# Zero-field splitting: the tensor and its levels from two and three spins

Zero-field splitting is the splitting of a spin multiplet with no magnetic field applied. One electron spin has no partner to couple to, so the smallest spin-spin model has two electrons and four basis states. We solve it in closed form for a model defect, derive the general Hamiltonian from symmetry, and compare the two. A third electron then gives the case $S=3/2$.

Spin operators are dimensionless (angular momentum divided by $\hbar$). The parameters $D$ and $E$ are energies, and frequencies are energies divided by $h$. Levels are measured from the mean energy of their multiplet.

## 1. A model defect with two spins

### Geometry and Hamiltonian

One electron sits at the origin of a model semiconductor lattice. A second is spread over six neighbouring sites, at distance $a$ along $\pm x$, $\pm y$ and $\pm z$. The two sites on axis $\alpha$ share a probability $w_\alpha$ equally, with $w_x+w_y+w_z=1$.

The spatial distribution is frozen, and the model contains no spin-orbit coupling. The spins interact through an isotropic exchange energy $J$ and as point magnetic dipoles. The assumed parameters are a distance $a$ of 0.3 nm, an isotropic $g$ factor of 2 and an exchange energy $J$ of 10 meV. All numbers that follow from them belong to the model.

Two dipoles separated by a distance $r$ along the unit vector $\mathbf n$ have the energy $\mathbf s_1\cdot\mathbf T\cdot\mathbf s_2$, where

$$
\mathbf T=A\left(\frac ar\right)^3\left(\mathbf 1-3\mathbf n\mathbf n^{\mathsf T}\right),\qquad A=\frac{\mu_0g^2\mu_B^2}{4\pi a^3}. \tag{1}
$$

Here $\mu_0$ is the vacuum permeability and $\mu_B$ the Bohr magneton. The energy scale $A/h$ is 1.923 GHz.

The tensor $\mathbf T$ is real, symmetric and traceless. Its average over the six sites is diagonal, with elements

$$
T_\alpha=A(1-3w_\alpha),\qquad T_x+T_y+T_z=0 .
$$

The model Hamiltonian is

$$
H_2=-J\left(\mathbf s_1\cdot\mathbf s_2-\tfrac14\right)+\sum_\alpha T_\alpha\,s_{1\alpha}s_{2\alpha}. \tag{2}
$$

### Solution

The three operators $4s_{1\alpha}s_{2\alpha}$ are products of Pauli matrices. They commute with each other and have eigenvalues $\pm1$. Their common eigenstates therefore diagonalise Eq. (2).

| State | Spin function, times $\sqrt2$ | $4s_{1x}s_{2x}$ | $4s_{1y}s_{2y}$ | $4s_{1z}s_{2z}$ | Energy |
|---|---|---|---|---|---|
| singlet | $\uparrow\downarrow-\downarrow\uparrow$ | $-1$ | $-1$ | $-1$ | $J$ |
| $\lvert x\rangle$ | $\uparrow\uparrow-\downarrow\downarrow$ | $-1$ | $+1$ | $+1$ | $-T_x/2$ |
| $\lvert y\rangle$ | $\uparrow\uparrow+\downarrow\downarrow$ | $+1$ | $-1$ | $+1$ | $-T_y/2$ |
| $\lvert z\rangle$ | $\uparrow\downarrow+\downarrow\uparrow$ | $+1$ | $+1$ | $-1$ | $-T_z/2$ |

For example, the state $\lvert z\rangle$ has $\mathbf s_1\cdot\mathbf s_2=1/4$, so its exchange energy vanishes. Its dipolar energy is $(T_x+T_y-T_z)/4$, which equals $-T_z/2$ because the trace is zero.

The last three states form the triplet, with total spin $S=1$ and levels

$$
\varepsilon_\alpha=\frac A2\,(3w_\alpha-1). \tag{3}
$$

None of these exceeds $A$, and $J>A$ for the assumed parameters, so the triplet lies lowest. Two of its levels coincide when the corresponding two probabilities are equal. All three coincide when the electron is spread evenly over the six sites.

## 2. The general statement

### The invariant

The method of invariants builds an effective Hamiltonian from all operators that symmetry allows, without reference to the interaction behind them. We use three premises:

1. The Hamiltonian acts within one multiplet of spin $S$.
2. It is invariant under time reversal.
3. The orbital state is nondegenerate, so a rotation of the site acts on the multiplet as a spin rotation.

Every operator on the multiplet is a sum of spherical tensors of rank $k=0,1,\dots,2S$. Those of rank $k$ are symmetrised, traceless products of $k$ spin components. Time reversal changes $\mathbf S$ to $-\mathbf S$ and so excludes the odd ranks. Rank 0 shifts all levels together and is removed by our choice of energy zero.

Rank 4 requires $S\ge2$. For $S=1$ and $S=3/2$, rank 2 is thus all that remains:

$$
H=\mathbf S\cdot\mathbf D\cdot\mathbf S=\sum_{\alpha\beta}D_{\alpha\beta}S_\alpha S_\beta . \tag{4}
$$

The zero-field splitting tensor $\mathbf D$ is real, symmetric and traceless, and has five independent components.

### Reduction to two parameters

A real symmetric tensor has three orthogonal principal axes. Three of the five components specify their orientation, which leaves two to set the energies. In the principal frame,

$$
H=D_{zz}S_z^2+\tfrac12(D_{xx}+D_{yy})(S_x^2+S_y^2)+\tfrac12(D_{xx}-D_{yy})(S_x^2-S_y^2).
$$

Substituting $D_{xx}+D_{yy}=-D_{zz}$ and $S_x^2+S_y^2=S(S+1)-S_z^2$ gives

$$
H=D\left[S_z^2-\tfrac13S(S+1)\right]+E\left(S_x^2-S_y^2\right), \tag{5}
$$

with

$$
D=\tfrac32D_{zz},\qquad E=\tfrac12(D_{xx}-D_{yy}).
$$

We call $D$ the axial parameter and $E$ the rhombic parameter.

### The choice of axes

For a nonzero tensor, we give the label $z$ to an axis whose principal value has the largest magnitude. The zero trace lets us write

$$
D_{xx}=-t\,D_{zz},\qquad D_{yy}=-(1-t)\,D_{zz}.
$$

Our choice requires both $\lvert t\rvert\le1$ and $\lvert1-t\rvert\le1$, which means $0\le t\le1$. Hence

$$
\frac ED=\frac{1-2t}{3},\qquad \left\lvert\frac ED\right\rvert\le\frac13 . \tag{6}
$$

The bound is a result of labelling and places no restriction on the defect. Exchanging the labels $x$ and $y$ reverses the sign of $E$ and leaves $D$ unchanged.

### What site symmetry removes

Each rotation $\mathbf R$ that maps the site onto itself requires $\mathbf R\mathbf D\mathbf R^{\mathsf T}=\mathbf D$. A rotation by $\varphi$ about $z$ leaves $D_{zz}$ unchanged and multiplies the other components by phases:

$$
D_{xz}+iD_{yz}\;\to\;e^{i\varphi}\,(D_{xz}+iD_{yz}),
$$

$$
D_{xx}-D_{yy}+2iD_{xy}\;\to\;e^{2i\varphi}\,(D_{xx}-D_{yy}+2iD_{xy}).
$$

An axis of order $n$ has $\varphi=2\pi/n$. For $n=2$ the second phase equals 1, so $E$ is allowed. For $n\ge3$ neither phase equals 1, and both combinations must vanish. **An axis of order three or more therefore gives $E=0$**, with $z$ along that axis and principal values $-D/3$, $-D/3$ and $2D/3$.

A cubic site has four threefold axes. If $D$ were nonzero, each of them would have to be the one principal direction that belongs to the value $2D/3$. The axes are not parallel, so this is impossible. **A cubic site has $D=E=0$**, and under our premises neither a triplet nor a quartet splits there.

### Levels for spin 1

We use the eigenstates $\lvert m\rangle$ of $S_z$ and the ladder operators $S_\pm=S_x\pm iS_y$. Since $S_x^2-S_y^2=(S_+^2+S_-^2)/2$, the rhombic term connects states whose $m$ differs by 2. In the order $m=1,0,-1$,

$$
H=\begin{pmatrix}D/3&0&E\\0&-2D/3&0\\E&0&D/3\end{pmatrix}.
$$

The state $\lvert0\rangle$ is uncoupled. The other two eigenstates are $(\lvert1\rangle\pm\lvert-1\rangle)/\sqrt2$, and the levels are

$$
\varepsilon=-\frac{2D}{3},\qquad \varepsilon=\frac D3\pm E . \tag{7}
$$

### Levels for spin 3/2

The matrix separates into two blocks, one for $m=(3/2,-1/2)$ and one for $m=(-3/2,1/2)$. Both equal

$$
\begin{pmatrix}D&\sqrt{3}E\\ \sqrt{3}E&-D\end{pmatrix}.
$$

This block has zero trace and determinant $-(D^2+3E^2)$, so

$$
\varepsilon=\pm\sqrt{D^2+3E^2}. \tag{8}
$$

Each level occurs twice, as Kramers' theorem requires for half-integer spin with time-reversal symmetry. The single gap fixes the combination $D^2+3E^2$ and does not determine $D$ and $E$ separately.

## 3. The two-spin model against the general statement

### The tensor of the model

A spin 1/2 obeys $s_\alpha s_\beta+s_\beta s_\alpha=\delta_{\alpha\beta}/2$. For a symmetric, traceless $\mathbf T$ this gives $\mathbf s\cdot\mathbf T\cdot\mathbf s=\operatorname{tr}\mathbf T/4=0$. Expanding with $\mathbf S=\mathbf s_1+\mathbf s_2$ leaves the cross terms:

$$
\mathbf S\cdot\mathbf T\cdot\mathbf S=2\,\mathbf s_1\cdot\mathbf T\cdot\mathbf s_2 . \tag{9}
$$

The dipolar term of Eq. (2) is therefore identical to Eq. (4) with $\mathbf D=\mathbf T/2$. Its parameters are

$$
D=\frac{3}{4}A(1-3w_z),\qquad E=\frac{3}{4}A(w_y-w_x). \tag{10}
$$

Inserting them in Eq. (7) reproduces Eq. (3), state by state:

$$
\varepsilon_z=-\frac{2D}{3},\qquad \varepsilon_y=\frac D3+E,\qquad \varepsilon_x=\frac D3-E .
$$

A fourfold axis along $z$ forces $w_x=w_y$ and so $E=0$. Cubic symmetry forces all three probabilities to equal 1/3 and so $D=0$ as well.

### Numbers

The table evaluates Eq. (3) and Eq. (10) for five assumed distributions. Energies are given as frequencies in GHz.

| Symmetry | $w_x,w_y,w_z$ | $D$ | $E$ | $E/D$ | $\varepsilon_x$ | $\varepsilon_y$ | $\varepsilon_z$ |
|---|---|---|---|---|---|---|---|
| linear | 0, 0, 1 | -2.884 | 0 | 0 | -0.961 | -0.961 | 1.923 |
| fourfold axis | 1/2, 1/2, 0 | 1.442 | 0 | 0 | 0.481 | 0.481 | -0.961 |
| twofold axes | 1/4, 0.0833, 2/3 | -1.442 | -0.240 | 1/6 | -0.240 | -0.721 | 0.961 |
| twofold axes | 1/3, 0, 2/3 | -1.442 | -0.481 | 1/3 | 0 | -0.961 | 0.961 |
| cubic | 1/3, 1/3, 1/3 | 0 | 0 | undefined | 0 | 0 | 0 |

The first two rows show that axial symmetry leaves the sign of $D$ open. A distribution along the axis gives $D<0$, and one in the perpendicular plane gives $D>0$. The fourth row reaches the bound of Eq. (6), where the three levels are equally spaced.

How do the levels move between these cases? The plot follows Eq. (3) as the electron is shifted from the $x$ axis to the $z$ axis, with $w_y=0$ and $A/h$ fixed at 1.923 GHz. Two levels meet only where the distribution has a fourfold axis, at $w_z=0$, $1/2$ and $1$ (along $x$, $y$ and $z$ in turn), and the equal spacing of the fourth row appears at $w_z=2/3$.

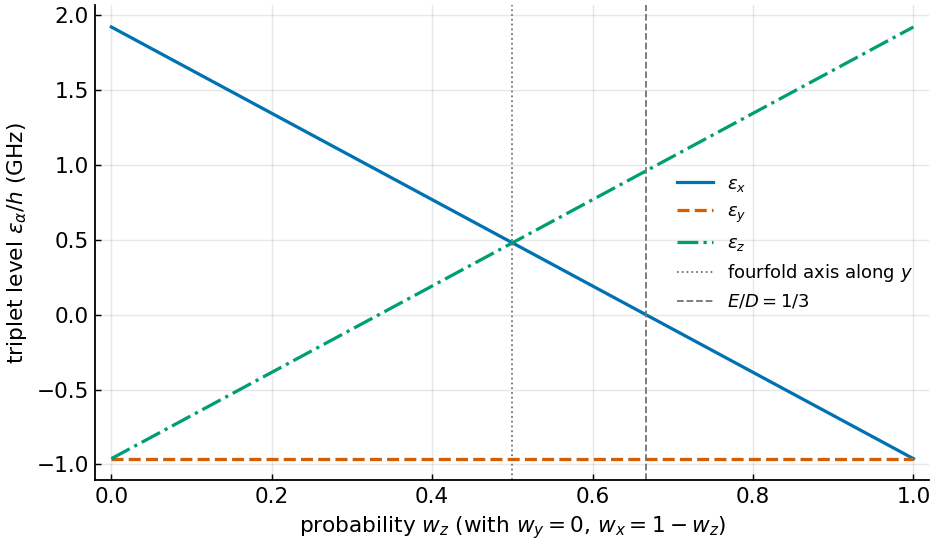

To see the axis convention at work, exchange $x$ and $z$ in the third row, so that $w_x=2/3$ and $w_z=1/4$. Then Eq. (10) gives 0.1875 for $D/A$ and −0.4375 for $E/A$, with $\lvert E/D\rvert=7/3$. The levels are still $-\tfrac{3}{8}A$, $-\tfrac{1}{8}A$ and $\tfrac{1}{2}A$. Exchanging $x$ and $z$ again puts $z$ along the axis whose principal value has the largest magnitude and restores $D=-\tfrac{3}{4}A$ and $E=-\tfrac{1}{8}A$.

### Selection rules

An oscillating magnetic field along $\alpha$ couples to $S_\alpha$. Acting on the spin functions of Section 1 gives

$$
S_x\lvert y\rangle=\lvert z\rangle,\qquad S_y\lvert x\rangle=i\lvert z\rangle,\qquad S_z\lvert x\rangle=\lvert y\rangle,\qquad S_\alpha\lvert\alpha\rangle=0 .
$$

A field along one principal axis thus drives the transition between the states named after the other two. For the third row of the table, the three lines are:

- field along $x$: $\lvert D+E\rvert/h$, at 1.68 GHz;
- field along $y$: $\lvert D-E\rvert/h$, at 1.20 GHz;
- field along $z$: $2\lvert E\rvert/h$, at 0.481 GHz.

### A linear molecule

Equation (7) holds for any triplet that meets the three premises. Take a model diatomic process-gas molecule with $S=1$, a nondegenerate orbital state and its axis held fixed. Every rotation about the bond is a symmetry, so $E=0$.

With an assumed $D/hc$ of 4 cm⁻¹, where $c$ is the speed of light, the $m=0$ level lies at −2.67 cm⁻¹. The pair $m=\pm1$ lies at 1.33 cm⁻¹, and the gap corresponds to 120 GHz.

## 4. Three spins and the quartet

A total spin of 3/2 needs at least three electrons. We fix them at the corners of an isosceles triangle in the $xy$ plane, with two sides of length $a$, apex angle $2\theta$ and the base along $x$. The base has length $2a\sin\theta$, so its dipolar coupling carries the factor $q=1/(8\sin^3\theta)$.

With the same assumed $J$ for each pair and $\mathbf T_{ij}$ from Eq. (1), the Hamiltonian is

$$
H_3=\sum_{i<j}\left[-J\left(\mathbf s_i\cdot\mathbf s_j-\tfrac14\right)+\mathbf s_i\cdot\mathbf T_{ij}\cdot\mathbf s_j\right]. \tag{11}
$$

The exchange term puts the quartet at zero and two doublets at $\tfrac{3}{2}J$. We treat the dipolar term to first order, which means taking its matrix within the quartet.

For three spins, Eq. (9) becomes $\mathbf S\cdot\mathbf T\cdot\mathbf S=2\sum_{i<j}\mathbf s_i\cdot\mathbf T\cdot\mathbf s_j$ for any one symmetric, traceless $\mathbf T$. Quartet states are symmetric under permutations of the spins, so the three pairs have equal matrices. Each pair therefore acts as $\mathbf S\cdot\mathbf T\cdot\mathbf S/6$, and $\mathbf D=\tfrac16\sum_{i<j}\mathbf T_{ij}$.

The two equal sides point along $(\sin\theta,\pm\cos\theta,0)$, and their off-diagonal elements cancel. Adding the base gives

$$
\mathbf D=\frac A6\,\operatorname{diag}\left(2-6\sin^2\theta-2q,\;\;2-6\cos^2\theta+q,\;\;2+q\right).
$$

With $z$ normal to the triangle, the parameters are

$$
D=\frac A4(2+q),\qquad E=\frac A4(2\cos2\theta-q). \tag{12}
$$

**Equilateral triangle.** At $\theta=\pi/6$ we have $q=1$, so $E=0$, as the threefold axis demands. Then $D=\tfrac{3}{4}A$, and the two Kramers pairs are separated by $2D$, or 2.88 GHz.

**Right-angled triangle.** At $\theta=\pi/4$ the threefold axis is lost, and Eq. (12) gives 1.13 GHz for $D/h$ and −0.170 GHz for $E/h$. The ratio $\lvert E/D\rvert$ is 0.150, so these axes satisfy Eq. (6).

For this triangle, the gap $2\sqrt{D^2+3E^2}$ from Eq. (8) corresponds to 2.3383 GHz. Numerical diagonalisation of Eq. (11) in all eight spin states, which includes the mixing with the doublets, gives two lowest Kramers pairs separated by 2.3372 GHz.